\section*{Premises and the question}

A quantum state is a ray: the unit vectors $|\psi\rangle$ and $e^{i\chi}|\psi\rangle$ describe the same state. Let a state move along a path $C$ that need not close. Can a phase be assigned to $C$ that depends on the rays alone?

The premises are these.

\begin{itemize}
\item $|\psi(t)\rangle$, $0\le t\le T$, is continuous and piecewise continuously differentiable, with $\langle\psi|\psi\rangle=1$.
\item The end states are not orthogonal: $\langle\psi(0)|\psi(T)\rangle\neq 0$.
\item Inner products are linear in the right-hand vector. Phases are in radians, and equalities between phases hold modulo $2\pi$.
\end{itemize}

A choice of vectors along $C$ is called a lift of $C$. Define
\begin{equation}
\phi_g[C]=\arg\langle\psi(0)|\psi(T)\rangle-\mathrm{Im}\int_0^T\langle\psi|\dot\psi\rangle\,dt .
\label{def}
\end{equation}
The second premise gives the first term a meaning, since the number zero has no argument. Differentiating $\langle\psi|\psi\rangle=1$ gives $2\,\mathrm{Re}\langle\psi|\dot\psi\rangle=0$. Thus $\langle\psi|\dot\psi\rangle$ is purely imaginary, and taking its imaginary part loses nothing.

\section*{Step 1: the phase belongs to the path}

\textbf{Predict.} Replace $|\psi(t)\rangle$ by $|\psi'(t)\rangle=e^{i\chi(t)}|\psi(t)\rangle$, with $\chi$ real, continuous and piecewise continuously differentiable. By how much does each term of (\ref{def}) change?

The overlap picks up one phase factor from each end:
\begin{equation}
\langle\psi'(0)|\psi'(T)\rangle=e^{i[\chi(T)-\chi(0)]}\langle\psi(0)|\psi(T)\rangle .
\end{equation}
The product rule gives the integrand:
\begin{equation}
\langle\psi'|\dot\psi'\rangle=\langle\psi|\dot\psi\rangle+i\dot\chi .
\label{gauge}
\end{equation}
The first term of (\ref{def}) and the integral both grow by $\chi(T)-\chi(0)$. Their difference is unchanged, so $\phi_g$ is gauge invariant.

Next let $t=t(s)$ be an increasing, continuously differentiable change of parameter. The end vectors stay the same, and
\begin{equation}
\int\langle\psi|\frac{d\psi}{ds}\rangle\,ds=\int\langle\psi|\frac{d\psi}{dt}\rangle\frac{dt}{ds}\,ds=\int\langle\psi|\frac{d\psi}{dt}\rangle\,dt .
\end{equation}
Hence $\phi_g$ does not depend on how fast the path is run.

\textbf{Predict.} What happens if the path is run backwards?

The overlap turns into its complex conjugate and the integral changes sign. Both terms reverse, so $\phi_g\to-\phi_g$.

\section*{Step 2: build the short geodesic}

To close an open path we need a standard way back. Length on the space of rays is measured by the part of $|\dot\psi\rangle$ orthogonal to $|\psi\rangle$:
\begin{equation}
\ell[C]=\int_0^T\sqrt{\langle\dot\psi|\dot\psi\rangle-|\langle\psi|\dot\psi\rangle|^2}\;dt .
\label{length}
\end{equation}
A change of gauge multiplies that orthogonal part by a phase factor, so $\ell$ is gauge invariant.

Take two distinct, non-orthogonal rays. Choose unit vectors $|A\rangle$ and $|B\rangle$ on them, with the phase of $|B\rangle$ fixed so that the overlap is real and positive:
\begin{equation}
\langle A|B\rangle=\cos s_0,\qquad 0<s_0<\frac{\pi}{2}.
\end{equation}
Remove from $|B\rangle$ its component along $|A\rangle$ and normalise:
\begin{equation}
|A_\perp\rangle=\frac{|B\rangle-\cos s_0\,|A\rangle}{\sin s_0}.
\end{equation}
The numerator has squared norm $1-2\cos^2 s_0+\cos^2 s_0=\sin^2 s_0$, so $|A_\perp\rangle$ is a unit vector, and it is orthogonal to $|A\rangle$. Now define
\begin{equation}
|\gamma(s)\rangle=\cos s\,|A\rangle+\sin s\,|A_\perp\rangle,\qquad 0\le s\le s_0 .
\label{geo}
\end{equation}
Inserting $s=s_0$ gives $|\gamma(s_0)\rangle=|B\rangle$, so the curve joins the two rays.

\textbf{Predict.} What is $\langle\gamma|d\gamma/ds\rangle$?

The two basis vectors are orthonormal and the coefficients are real, so
\begin{equation}
\langle\gamma|\frac{d\gamma}{ds}\rangle=-\cos s\sin s+\sin s\cos s=0 .
\label{parallel}
\end{equation}
The derivative has unit norm, and (\ref{length}) gives the length $s_0$.

\textbf{Is there a shorter curve?} Let $|\psi(t)\rangle$ be any path from the ray of $|A\rangle$ to the ray of $|B\rangle$. By (\ref{gauge}), the choice $\dot\chi=-\mathrm{Im}\langle\psi|\dot\psi\rangle$ produces a lift with $\langle\psi|\dot\psi\rangle=0$. Use it, so that the integrand of (\ref{length}) is the norm $\|\dot\psi\|$. Define $u(t)\in[0,\pi/2]$ by
\begin{equation}
|\langle A|\psi(t)\rangle|=\cos u(t).
\end{equation}
Let $t_2$ be the first time at which $u=s_0$, and $t_1$ the last time before $t_2$ at which $u=0$. Between them $0<u<s_0$.

Split $|A\rangle=\langle\psi|A\rangle|\psi\rangle+|R\rangle$ with $|R\rangle$ orthogonal to $|\psi\rangle$, so that $\|R\|=\sin u$. Since $|\dot\psi\rangle$ is orthogonal to $|\psi\rangle$, the Cauchy--Schwarz inequality gives
\begin{equation}
\sin u\,|\dot u|=\left|\frac{d}{dt}|\langle A|\psi\rangle|\right|\le|\langle A|\dot\psi\rangle|=|\langle R|\dot\psi\rangle|\le\sin u\,\|\dot\psi\| .
\end{equation}
Dividing by $\sin u>0$ leaves $|\dot u|\le\|\dot\psi\|$. Integration from $t_1$ to $t_2$ gives $\ell\ge s_0$. The curve (\ref{geo}) attains this bound. It will be called the short geodesic.

\section*{Step 3: the short geodesic carries no phase}

\textbf{Predict.} Insert (\ref{geo}) into (\ref{def}). Which terms survive?

The integral vanishes by (\ref{parallel}). The overlap of the end vectors is $\cos s_0>0$, whose argument is zero. Hence
\begin{equation}
\phi_g[\mbox{short geodesic}]=0 .
\label{zero}
\end{equation}
By Step 1 this holds for every lift of the same ray curve. The positive sign of the overlap matters: if (\ref{geo}) is continued to $\pi/2<s<\pi$, the overlap $\cos s$ is negative, the integral is still zero, and the phase is $\pi$.

\section*{Step 4: the geodesic rule}

Let $G$ be the short geodesic from the final ray of $C$ back to its initial ray. We compare $\phi_g[C]$ with the phase of the closed loop $C+G$. If the end rays coincide, $C$ is already closed and there is nothing to add.

Write $\beta=\arg\langle\psi(0)|\psi(T)\rangle$. To lift $G$, start where $C$ stopped: $|A\rangle=|\psi(T)\rangle$.

\textbf{Predict.} Which vector on the initial ray must serve as $|B\rangle$?

We need $\langle\psi(T)|B\rangle>0$. Since $\langle\psi(T)|\psi(0)\rangle$ has argument $-\beta$, the choice is
\begin{equation}
|B\rangle=e^{i\beta}|\psi(0)\rangle .
\end{equation}
The lift of $C$ followed by (\ref{geo}) is now continuous. It starts at $|\psi(0)\rangle$ and ends at $e^{i\beta}|\psi(0)\rangle$. Apply (\ref{def}) to the whole loop. The overlap of its end vectors is $e^{i\beta}$, and $G$ adds nothing to the integral by (\ref{parallel}). Therefore
\begin{equation}
\phi_g[C+G]=\beta-\mathrm{Im}\int_0^T\langle\psi|\dot\psi\rangle\,dt=\phi_g[C].
\label{rule}
\end{equation}
This is the geodesic rule: the phase of an open path is the phase of the loop obtained by closing it with the short geodesic.

\section*{Step 5: spin precession}

Take a two-level system with the constant Hamiltonian
\begin{equation}
H=\frac{\hbar\omega}{2}\,\mathbf n\cdot\boldsymbol\sigma,\qquad |\mathbf n|=1,\quad\omega>0 .
\label{ham}
\end{equation}
Let the initial Bloch vector $\langle\boldsymbol\sigma\rangle$ make the angle $\theta$ with $\mathbf n$, so that $\langle\psi(0)|\mathbf n\cdot\boldsymbol\sigma|\psi(0)\rangle=\cos\theta$. In the time $T$ the Bloch vector turns about $\mathbf n$ by $\alpha=\omega T$.

Because $(\mathbf n\cdot\boldsymbol\sigma)^2=1$, the exponential series splits into even and odd powers:
\begin{equation}
|\psi(T)\rangle=\left[\cos\frac{\alpha}{2}-i\sin\frac{\alpha}{2}\;\mathbf n\cdot\boldsymbol\sigma\right]|\psi(0)\rangle .
\end{equation}
Project on the initial state:
\begin{equation}
\langle\psi(0)|\psi(T)\rangle=\cos\frac{\alpha}{2}-i\cos\theta\,\sin\frac{\alpha}{2}.
\label{overlap}
\end{equation}
For $0\le\alpha<\pi$ the real part is positive, so the principal arctangent gives the argument:
\begin{equation}
\arg\langle\psi(0)|\psi(T)\rangle=-\arctan\left(\cos\theta\tan\frac{\alpha}{2}\right).
\label{total}
\end{equation}

\textbf{Predict.} The state moves. Does the integrand of (\ref{def}) change in time?

It does not. The Schr\"odinger equation gives $\langle\psi|\dot\psi\rangle=-i\langle H\rangle/\hbar$, and $\langle H\rangle$ is conserved because $H$ is constant. Hence
\begin{equation}
\mathrm{Im}\int_0^T\langle\psi|\dot\psi\rangle\,dt=-\frac{\omega T}{2}\cos\theta=-\frac{\alpha}{2}\cos\theta .
\label{dyn}
\end{equation}
This is the dynamical phase. Subtracting it from the total phase (\ref{total}) yields
\begin{equation}
\phi_g=\frac{\alpha}{2}\cos\theta-\arctan\left(\cos\theta\tan\frac{\alpha}{2}\right),\qquad 0\le\alpha<\pi .
\label{main}
\end{equation}

\textbf{Predict the sign} for $0<\theta<\pi/2$ before you differentiate. With $\theta$ fixed,
\begin{equation}
\frac{d\phi_g}{d\alpha}=\frac{\cos\theta}{2}\left[1-\frac{1}{1-\sin^2\theta\,\sin^2(\alpha/2)}\right].
\label{slope}
\end{equation}
For $0<\alpha<\pi$ the bracket is negative. Since $\phi_g=0$ at $\alpha=0$, the phase is negative. To lowest order in $\alpha$ the bracket is $-\frac{1}{4}\alpha^2\sin^2\theta$, and integration gives the leading term
\begin{equation}
\phi_g\simeq-\frac{\alpha^3}{24}\cos\theta\,\sin^2\theta .
\label{small}
\end{equation}
The terms linear in $\alpha$ have cancelled between the total and the dynamical phase.

The geometric phase $\phi_g$ from (\ref{main}) is plotted against the rotation angle $\alpha$ for $\theta$ fixed at $\pi/6$, $\pi/3$ and $5\pi/12$, together with the leading term (\ref{small}) for $\theta=\pi/3$. All curves start flat and stay negative, and the leading term follows the full result at small $\alpha$ but lies above it at larger angles. The curve for $\theta=5\pi/12$ begins shallower than that for $\theta=\pi/3$, yet falls below it as $\alpha$ approaches $\pi$.

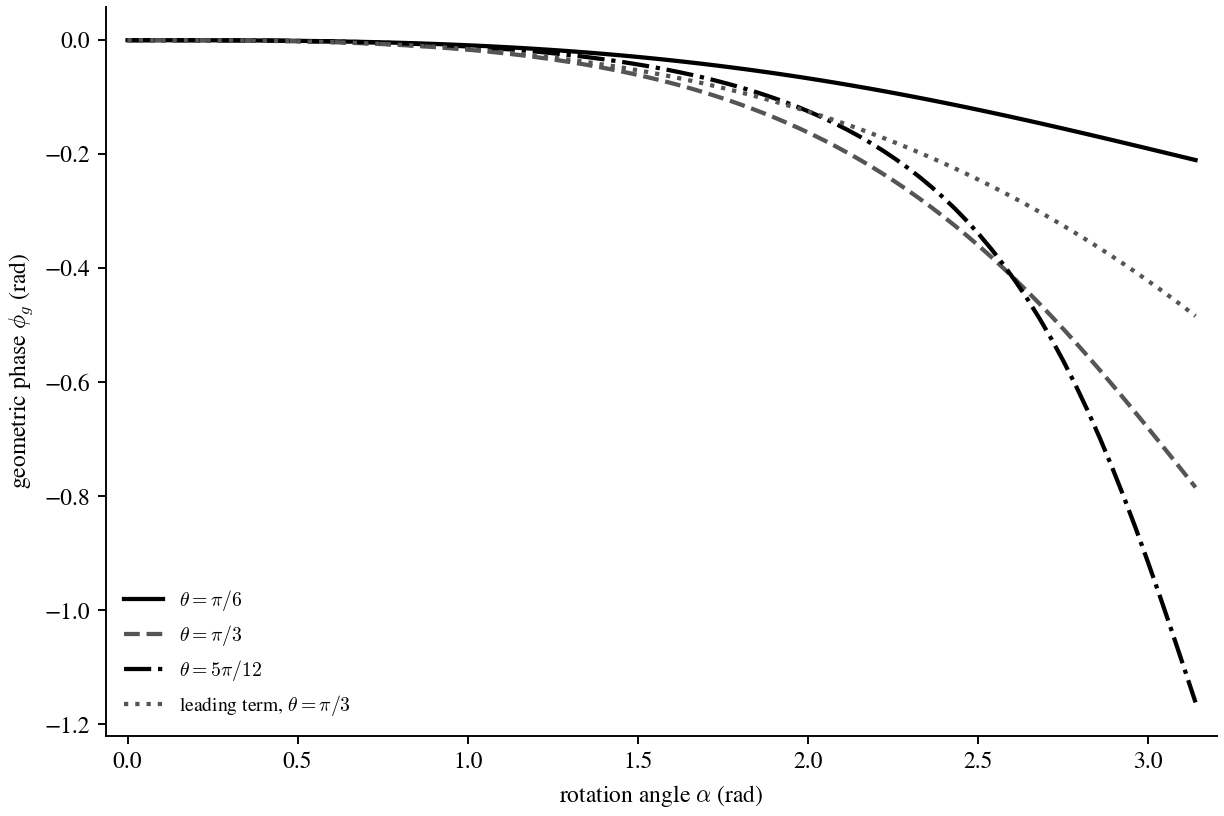

For a full turn, return to (\ref{overlap}). At $\alpha=2\pi$ the overlap is $-1$, with argument $\pi$, and (\ref{dyn}) contributes $\pi\cos\theta$. So $\phi_g=\pi+\pi\cos\theta$, which equals $-\pi(1-\cos\theta)$ modulo $2\pi$.

\section*{Step 6: check the rule by an area}

The rule (\ref{rule}) says that (\ref{main}) is the phase of a closed loop on the Bloch sphere. Let us compute that loop phase separately, for $0<\theta<\pi/2$ and $0<\alpha<\pi$.

First, what does the short geodesic look like on the sphere? From (\ref{geo}), with $S_1=|A\rangle\langle A|-|A_\perp\rangle\langle A_\perp|$ and $S_2=|A\rangle\langle A_\perp|+|A_\perp\rangle\langle A|$,
\begin{equation}
|\gamma\rangle\langle\gamma|=\frac{1}{2}\left[1+\cos 2s\;S_1+\sin 2s\;S_2\right].
\end{equation}
$S_1$ and $S_2$ are traceless, square to one and anticommute. They are therefore spin components along two perpendicular unit vectors. The Bloch vector moves on a great circle through the angle $2s_0<\pi$, which is the shorter arc.

Put the polar axis along $\mathbf n$, with polar angle $\vartheta$ and azimuth $\varphi$, and use the lift
\begin{equation}
|\psi\rangle=\left(\cos\frac{\vartheta}{2},\;e^{i\varphi}\sin\frac{\vartheta}{2}\right),\qquad
\mathrm{Im}\langle\psi|d\psi\rangle=\frac{1-\cos\vartheta}{2}\,d\varphi .
\end{equation}
On our loop $\varphi$ runs from $0$ to $\alpha$ on the circle $\vartheta=\theta$, then back to $0$ on the great circle. The lift returns to its starting vector, so the overlap term is zero and
\begin{equation}
\phi_g[C+G]=-\frac12\oint(1-\cos\vartheta)\,d\varphi=-\frac{\mathcal A}{2},
\label{area}
\end{equation}
where $\mathcal A$ is the solid angle enclosed, positive when it lies to the left of the path.

\textbf{Predict.} Does the great-circle arc pass nearer to the axis than the precession circle, or farther from it?

Let $v=\varphi-\alpha/2$. The plane through the centre of the sphere and both end points has the equation
\begin{equation}
\tan\vartheta\,\cos v=K,\qquad K=\tan\theta\,\cos\frac{\alpha}{2}.
\end{equation}
At the middle, $v=0$ gives $\tan\vartheta=K<\tan\theta$, so the arc passes nearer to the axis. On the arc $\cos\vartheta=\cos v/\sqrt{\cos^2v+K^2}$. In (\ref{area}) the terms without $\cos\vartheta$ cancel between the two parts of the loop, leaving
\begin{equation}
\phi_g[C+G]=\frac12\left[\alpha\cos\theta-\int_{-\alpha/2}^{\alpha/2}\frac{\cos v\,dv}{\sqrt{\cos^2v+K^2}}\right].
\end{equation}
With $\cos^2 v=1-\sin^2 v$ the integral is elementary:
\begin{equation}
\int_{-\alpha/2}^{\alpha/2}\frac{\cos v\,dv}{\sqrt{\cos^2v+K^2}}=2\arcsin\frac{\sin(\alpha/2)}{\sqrt{1+K^2}} .
\end{equation}
The tangent of this arcsine is
\begin{equation}
\frac{\sin(\alpha/2)}{\sqrt{\cos^2(\alpha/2)+K^2}}=\frac{\sin(\alpha/2)}{\cos(\alpha/2)\sqrt{1+\tan^2\theta}}=\cos\theta\tan\frac{\alpha}{2}.
\end{equation}
The integral equals $2\arctan[\cos\theta\tan(\alpha/2)]$, and (\ref{main}) is recovered.

\section*{Step 7: a partial Rabi cycle of an NV centre}

Model two spin levels $|0\rangle$ and $|1\rangle$ of a driven NV centre as an isolated two-level system, with $\sigma_z|0\rangle=|0\rangle$. In the frame rotating with the drive, take
\begin{equation}
H=\frac{\hbar}{2}\left(\Delta\,\sigma_z+\Omega\,\sigma_x\right),
\label{rabi}
\end{equation}
with constant detuning $\Delta$ and Rabi frequency $\Omega>0$. All paths and phases below are those in this frame. The system starts in $|0\rangle$, so its Bloch vector points along $+z$.

\textbf{Predict.} What are $\omega$ and $\theta$ in terms of $\Delta$ and $\Omega$?

Comparing (\ref{rabi}) with (\ref{ham}),
\begin{equation}
\omega=\sqrt{\Omega^2+\Delta^2},\qquad \mathbf n=\frac{(\Omega,0,\Delta)}{\omega},\qquad \cos\theta=\frac{\Delta}{\omega}.
\end{equation}

On resonance $\Delta=0$ and $\cos\theta=0$. Equation (\ref{main}) then gives $\phi_g=0$ for $\alpha<\pi$: the path is itself a short geodesic. For $\pi<\alpha<2\pi$ the overlap (\ref{overlap}) is negative and $\phi_g=\pi$. At $\alpha=\pi$ the end states are orthogonal and the phase is undefined.

Now detune the drive. Let $\Omega/2\pi=5\,\mathrm{MHz}$ (an assumed value), and set $\Delta/2\pi=3\,\mathrm{MHz}$ and a pulse length $T=60\,\mathrm{ns}$. Then
\begin{equation}
\frac{\omega}{2\pi}=5.83\,\mathrm{MHz},\qquad \cos\theta=0.514,\qquad \alpha=\omega T=2.20.
\end{equation}
The angle $\alpha$ is below $\pi$, so (\ref{main}) applies with the principal arctangent.

\textbf{Predict.} Which sign will $\phi_g$ have?

Here $\cos\theta>0$, so (\ref{slope}) demands a negative phase. The numbers are
\begin{equation}
\arg\langle\psi(0)|\psi(T)\rangle=-0.790,\qquad
\mathrm{Im}\int_0^T\langle\psi|\dot\psi\rangle\,dt=-0.565,
\end{equation}
\begin{equation}
\phi_g=-0.224\ \mathrm{rad}.
\end{equation}
By (\ref{area}), the precession arc and the closing geodesic enclose the solid angle $\mathcal A=-2\phi_g=0.448\,\mathrm{sr}$.

The lengths confirm which curve is shorter. For (\ref{ham}) the integrand of (\ref{length}) is the energy spread divided by $\hbar$, namely $\frac12\omega\sin\theta$. The driven path has length $\frac12\alpha\sin\theta=0.942$, while the short geodesic has length $s_0=\arccos|\langle\psi(0)|\psi(T)\rangle|=0.869$. The pulse leaves the population $|\langle\psi(0)|\psi(T)\rangle|^2=0.417$ in $|0\rangle$. The cycle is open, and its geometric phase in this model is nevertheless fixed at $-0.224$ rad modulo $2\pi$.